## Labels for the doublets of a three-electron f shell

The group $G_2$ sorts the terms of an f shell into sets labelled $U=(u_1u_2)$. Two results are derived here: the number $D(U)$ of orbital states in a set, and the value $g(U)$ that the quadratic invariant of $G_2$ takes on it. They are then applied to the (21) doublets of Nd³⁺.

**Premises and conventions.**

- Nd³⁺ is treated as three electrons in a 4f shell outside closed shells. Orbital states are $|m\rangle$ with $m=3,\dots,-3$.
- The unit tensors of one electron are
$$\langle m|u^{(k)}_q|m'\rangle=(-1)^{3-m}\begin{pmatrix}3&k&3\\-m&q&m'\end{pmatrix}.$$
- For the shell, $U^{(k)}_q=\sum_i u^{(k)}_q(i)$, and $U^{(k)}\cdot U^{(k)}=\sum_q(-1)^qU^{(k)}_qU^{(k)}_{-q}$.
- The invariant is
$$G=\tfrac14\left[3\,U^{(1)}\cdot U^{(1)}+11\,U^{(5)}\cdot U^{(5)}\right].$$

## Step 1: fourteen operators that close

Recoupling the product of two unit tensors gives, for odd $k_1,k_2$,
$$[u^{(k_1)}_{q_1},u^{(k_2)}_{q_2}]=-2(-1)^q\sum_{k\ \mathrm{odd}}(2k+1)\begin{pmatrix}k_1&k_2&k\\q_1&q_2&-q\end{pmatrix}\begin{Bmatrix}k_1&k_2&k\\3&3&3\end{Bmatrix}u^{(k)}_q ,$$
with $q=q_1+q_2$. Even $k$ drop out because exchanging the factors multiplies the 3j symbol by $(-1)^{k_1+k_2+k}$.

Take ranks 1 and 5. Rank 3 could appear in a commutator, but the triangle rule forbids it for the pairs (1,1) and (1,5). For (5,5) its coefficient contains
$$\begin{Bmatrix}5&5&3\\3&3&3\end{Bmatrix}=0 .$$
The $3+11=14$ components therefore form a Lie algebra. The sums $U^{(k)}_q$ obey the same commutators, since operators of different electrons commute.

## Step 2: weights of one electron

The diagonal operators $u^{(1)}_0$ and $u^{(5)}_0$ commute. Their diagonals are odd in $m$, so the entries at $m=3,2,1$ suffice.

- For $u^{(1)}_0$ they are proportional to $(3,2,1)$.
- The diagonal of $u^{(5)}_0$ is orthogonal to those of ranks 1 and 3, which span the functions $m$ and $m^3$. This fixes the proportions $(1,-4,5)$, because $3-8+5=0$ and $27-32+5=0$.

In both triples the first entry is the sum of the other two. Every combination $h$ of the two operators thus has the diagonal
$$(a,\;b,\;a-b,\;0,\;b-a,\;-b,\;-a).$$
Write $(v_1,v_2)$ for the eigenvalue $v_1a+v_2b$. The weights of $m=3,2,1,0$ are
$$(1,0),\quad(0,1),\quad(1,-1),\quad(0,0),$$
and $-m$ has the opposite weight of $m$. For $h=L_z$ we have $a=3$, $b=2$, so a weight $(v_1,v_2)$ has $M_L=3v_1+2v_2$.

## Step 3: roots

A root is the change of weight that an operator causes. An operator with index $q$ raises $m$ by $q$. For odd $k$ the element $\langle m|u^{(k)}_q|-m\rangle$ vanishes, because exchanging the outer columns of its 3j symbol changes its sign. Subtracting weights for the remaining transitions gives:

| $q$ | operators | root |
|---|---|---|
| 5 | $u^{(5)}_5$ | $(1,1)$ |
| 4 | $u^{(5)}_4$ | $(2,-1)$ |
| 3 | $u^{(5)}_3$ | $(1,0)$ |
| 2 | $u^{(5)}_2$ | $(0,1)$ |
| 1 | two combinations of $u^{(1)}_1,u^{(5)}_1$ | $(1,-1)$ and $(-1,2)$ |

The last row needs an argument. The operator $u^{(1)}_1$ is proportional to $L_+$, which has nonzero elements for both kinds of transition. Commutators with $h$ separate the two parts and stay in the two-dimensional span of $u^{(1)}_1$ and $u^{(5)}_1$. Each part therefore lies in that span, and each root occurs once.

These six roots, all raising $M_L$, are called positive. Hermitian conjugation supplies their negatives. Every positive root is a sum of the simple roots $\alpha=(1,-1)$ and $\beta=(-1,2)$:
$$(0,1)=\alpha+\beta,\quad(1,0)=2\alpha+\beta,\quad(2,-1)=3\alpha+\beta,\quad(1,1)=3\alpha+2\beta .$$

The algebra is closed under Hermitian conjugation, so it is a sum of a centre and a semisimple part. A central element commutes with all $h$ and hence is itself some $h$. All roots vanish on it, so $a=b=0$, and the centre is zero. A semisimple algebra with two commuting diagonal generators and dimension 14 is $G_2$ by the classification theorem.

## Step 4: the invariant on a highest weight

Orthogonality of the 3j symbols gives
$$\mathrm{tr}\left(u^{(k)}_q u^{(k')\dagger}_{q'}\right)=\frac{\delta_{kk'}\delta_{qq'}}{2k+1},\qquad u^{(k)\dagger}_q=(-1)^qu^{(k)}_{-q}.$$
With $X_{kq}=\sqrt{2k+1}\,u^{(k)}_q$, the operators $X_{kq}^\dagger$ form the dual basis under the form $\mathrm{tr}(XY)$, taken in the seven-dimensional space. Hence
$$4G=\sum_s \hat X_s\hat X^s ,$$
where $X^s$ is dual to $X_s$ and the hat means the sum over electrons. This sum doesn't depend on the basis chosen.

It commutes with the algebra. If $[Z,X_s]=\sum_r c_{sr}X_r$, then $\mathrm{tr}([Z,X]Y)=-\mathrm{tr}(X[Z,Y])$ gives $[Z,X^r]=-\sum_s c_{sr}X^s$, and the two contributions to $[\hat Z,4G]$ cancel. By Schur's lemma $G$ is a number on each irreducible set.

Now choose the basis of diagonal operators and root operators $E_{\pm\gamma}$, normalised to $\mathrm{tr}(E_\gamma E_{-\gamma})=1$. Let $\langle v,w\rangle$ be the inverse of the trace form on the diagonal operators. From
$$\mathrm{tr}([E_\gamma,E_{-\gamma}]h)=\mathrm{tr}(E_{-\gamma}[h,E_\gamma])=\gamma(h)$$
it follows that $[\hat E_\gamma,\hat E_{-\gamma}]$ has the eigenvalue $\langle U,\gamma\rangle$ on a state of weight $U$.

Let that state be annihilated by all raising operators, so that $U$ is the highest weight. Then $\hat E_\gamma\hat E_{-\gamma}+\hat E_{-\gamma}\hat E_\gamma$ reduces to the commutator, and
$$4g(U)=\langle U,U\rangle+\sum_{\gamma>0}\langle U,\gamma\rangle=\langle U,U+2\rho\rangle .$$
Here $2\rho$ is the sum of the positive roots. Adding the six roots gives $2\rho=(4,2)$.

The trace form is
$$\mathrm{tr}\,h^2=2\left[a^2+b^2+(a-b)^2\right]=4(a^2-ab+b^2).$$
Its matrix has diagonal entries 4 and off-diagonal entries $-2$. The inverse has diagonal entries $\tfrac13$ and off-diagonal entries $\tfrac16$, so
$$\langle v,w\rangle=\tfrac13\left[v_1w_1+v_2w_2+\tfrac12(v_1w_2+v_2w_1)\right].$$
Therefore $\langle U,U\rangle=\tfrac13(u_1^2+u_1u_2+u_2^2)$ and $\langle U,2\rho\rangle=\tfrac13(5u_1+4u_2)$. The eigenvalue is
$$\boxed{g(U)=\frac{u_1^2+u_1u_2+u_2^2+5u_1+4u_2}{12}}$$

The highest-weight theorem requires $2\langle U,\gamma\rangle/\langle\gamma,\gamma\rangle$ to be a non-negative integer for both simple roots. These numbers are $u_1-u_2$ and $u_2$, so $u_1\ge u_2\ge0$ are integers.

## Step 5: counting states

Weyl's character formula holds for irreducible, finite-dimensional representations of a semisimple algebra. Evaluated at $h=tL_z$ it reads
$$\chi_U(t)=\mathrm{tr}\,e^{tL_z}=\frac{N(p,q)}{N(2,1)},\qquad p=u_1+2,\quad q=u_2+1,$$
where $(p,q)=U+\rho$ (from here on $q$ is this number, no longer a tensor index). $N$ is the sum of $\pm e^{tM}$ over the images of $(p,q)$ under the group generated by reflections in the roots, with $M$ the $M_L$ value of the image.

The simple roots make an angle of 150°, so the two reflections generate the twelve symmetries of a hexagon. Rotations by 60° act as $(v_1,v_2)\to(-v_2,v_1+v_2)$ and count with a plus sign. Reflections, such as $(v_1,v_2)\to(v_2,v_1)$, count with a minus sign. With $C(x)=\cosh(tx)$,
$$N=2\left[C(3p+2q)+C(2p-q)+C(p+3q)-C(2p+3q)-C(p-2q)-C(3p+q)\right].$$

This sum factorises. For $z=x+y$,
$$4\sinh\tfrac{tx}2\sinh\tfrac{ty}2\sinh\tfrac{tz}2=\sinh tz-\sinh tx-\sinh ty .$$
Apply this to the triples $(p,\,q,\,p+q)$ and $(p-q,\,p+2q,\,2p+q)$ and multiply the two right-hand sides by each other and by 4. Expanding the nine products with $2\sinh x\sinh y=\cosh(x+y)-\cosh(x-y)$, the terms with arguments $p$, $q$, $2p$, $2q$, $p+q$ and $2p+2q$ cancel in pairs. The other six are those of $N$. Hence
$$N=2^6\prod_{n}\sinh\frac{tn}2,\qquad n\in\{p,\;q,\;p+q,\;p-q,\;p+2q,\;2p+q\}.$$

For $(p,q)=(2,1)$ the six numbers are $2,1,3,1,4,5$, with product $5!$. As $t\to0$ the trace becomes the number of states, and each ratio of hyperbolic sines becomes a ratio of the numbers $n$:
$$\boxed{D(U)=\frac{(u_1+u_2+3)(u_1+2)(2u_1+u_2+5)(u_1+2u_2+4)(u_1-u_2+1)(u_2+1)}{5!}}$$

| $U$ | $D(U)$ | $g(U)$ |
|---|---|---|
| (10) | 7 | $1/2$ |
| (11) | 14 | $1$ |
| (20) | 27 | $7/6$ |
| (21) | 64 | $7/4$ |

## Illustration: the (21) doublets of Nd³⁺

**Finding the set.** Consider the determinant $|3^+\,2^+\,3^-\rangle$, where the superscripts give the spin direction. Its weight is $(1,0)+(0,1)+(1,0)=(2,1)$, and $M_L=8$. No determinant with two spins up and one down has a larger $M_L$, so all raising operators annihilate it. The spin-raising operator also gives zero, since $3^+$ is occupied. The determinant is therefore the highest state of a (21) set with $S=\tfrac12$. It is the one determinant with $M_L=8$ and $M_S=\tfrac12$, so the set occurs once.

**Its terms.** For $(p,q)=(4,2)$ the factorised trace is
$$\chi=8\cosh\tfrac t2\,\cosh\tfrac{3t}2\,\cosh\tfrac{5t}2\;\frac{\sinh4t}{\sinh(t/2)} .$$
Expanding the numerator into hyperbolic sines gives the arguments $(L+\tfrac12)t$ with $L=8,7,5,4,3,2$, each once. Since a term $L$ has the trace $\sinh[(L+\tfrac12)t]/\sinh(t/2)$, the doublets are ²L, ²K, ²H, ²G, ²F and ²D. With two spin directions they hold 128 of the 364 states of the configuration, or 35.2 %.

How do the six terms show in the number of orbital states at each $M_L$? The staircase gives this number for the (21) set with one spin direction; only its values at integer $M_L$ count, and the steps are drawn halfway between integers. Each step down by one, at $M_L=L+\tfrac12$, marks the end of one term, and the missing step between $M_L=6$ and $M_L=7$ shows that the set has no term with $L=6$.

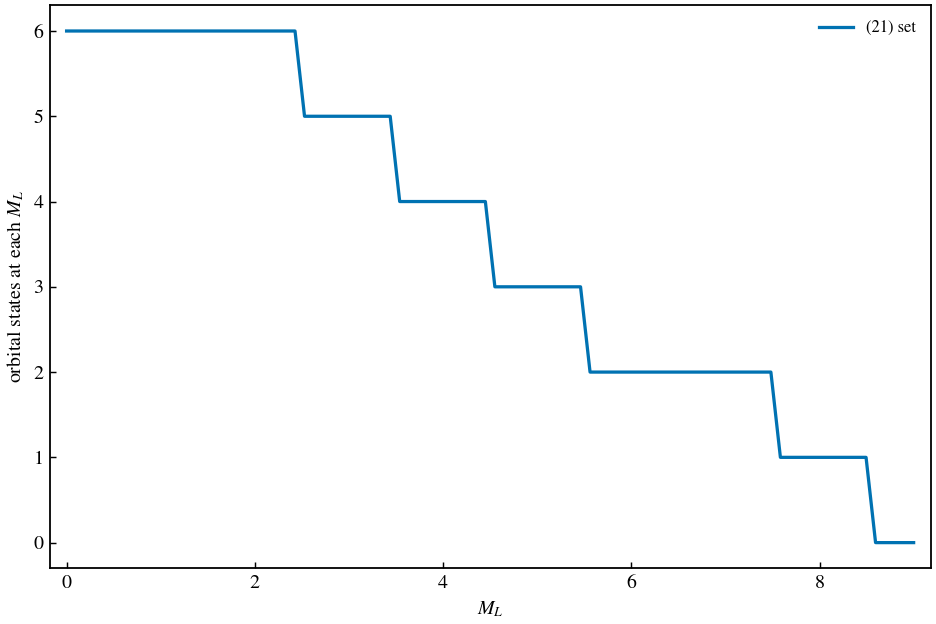

**Direct check of $g(21)$.** Split $4G$ into one-electron and pair parts.

- The trace of $u^{(k)}\cdot u^{(k)}$ is 1 in seven dimensions, so this scalar equals $\tfrac17$. Each electron contributes $\tfrac{3+11}{7}=2$.
- The direct part of a pair is the product $\langle v,w\rangle$ of its weights: $\tfrac13$ for $3^+3^-$, and $\tfrac16$ for each of $3^+2^+$ and $2^+3^-$.
- The parallel pair $3^+2^+$ has an exchange part, the square of $\langle3|E|2\rangle$ for the root $(1,-1)$. By Step 3, $E$ is the matching part of $L_+$, whose squared elements are $6,12,12,6$. Normalised, the first is $\tfrac16$.

Each pair counts twice, so
$$4g=3\cdot2+2\left(\tfrac16-\tfrac16+\tfrac13+\tfrac16\right)=7,\qquad g=\tfrac74 ,$$
in agreement with the boxed formula.

**An energy.** Let a model Hamiltonian contain the term $\beta_G\,G$ with an assumed coefficient $\beta_G$ = −75 meV. All six (21) doublets then shift by the same amount, $\tfrac74\beta_G$ = −131 meV.

For comparison, the determinant $|3^+\,2^+\,1^+\rangle$ has the largest $M_L$ for three parallel spins, namely 6, and the weight $(2,0)$. It is the highest state of a (20) set and belongs to the term ⁴I, which shifts by $\tfrac76\beta_G$ = −87.5 meV. In this model the term $\beta_G\,G$ changes the energy of every (21) doublet relative to ⁴I by $\tfrac7{12}\beta_G$ = −43.8 meV.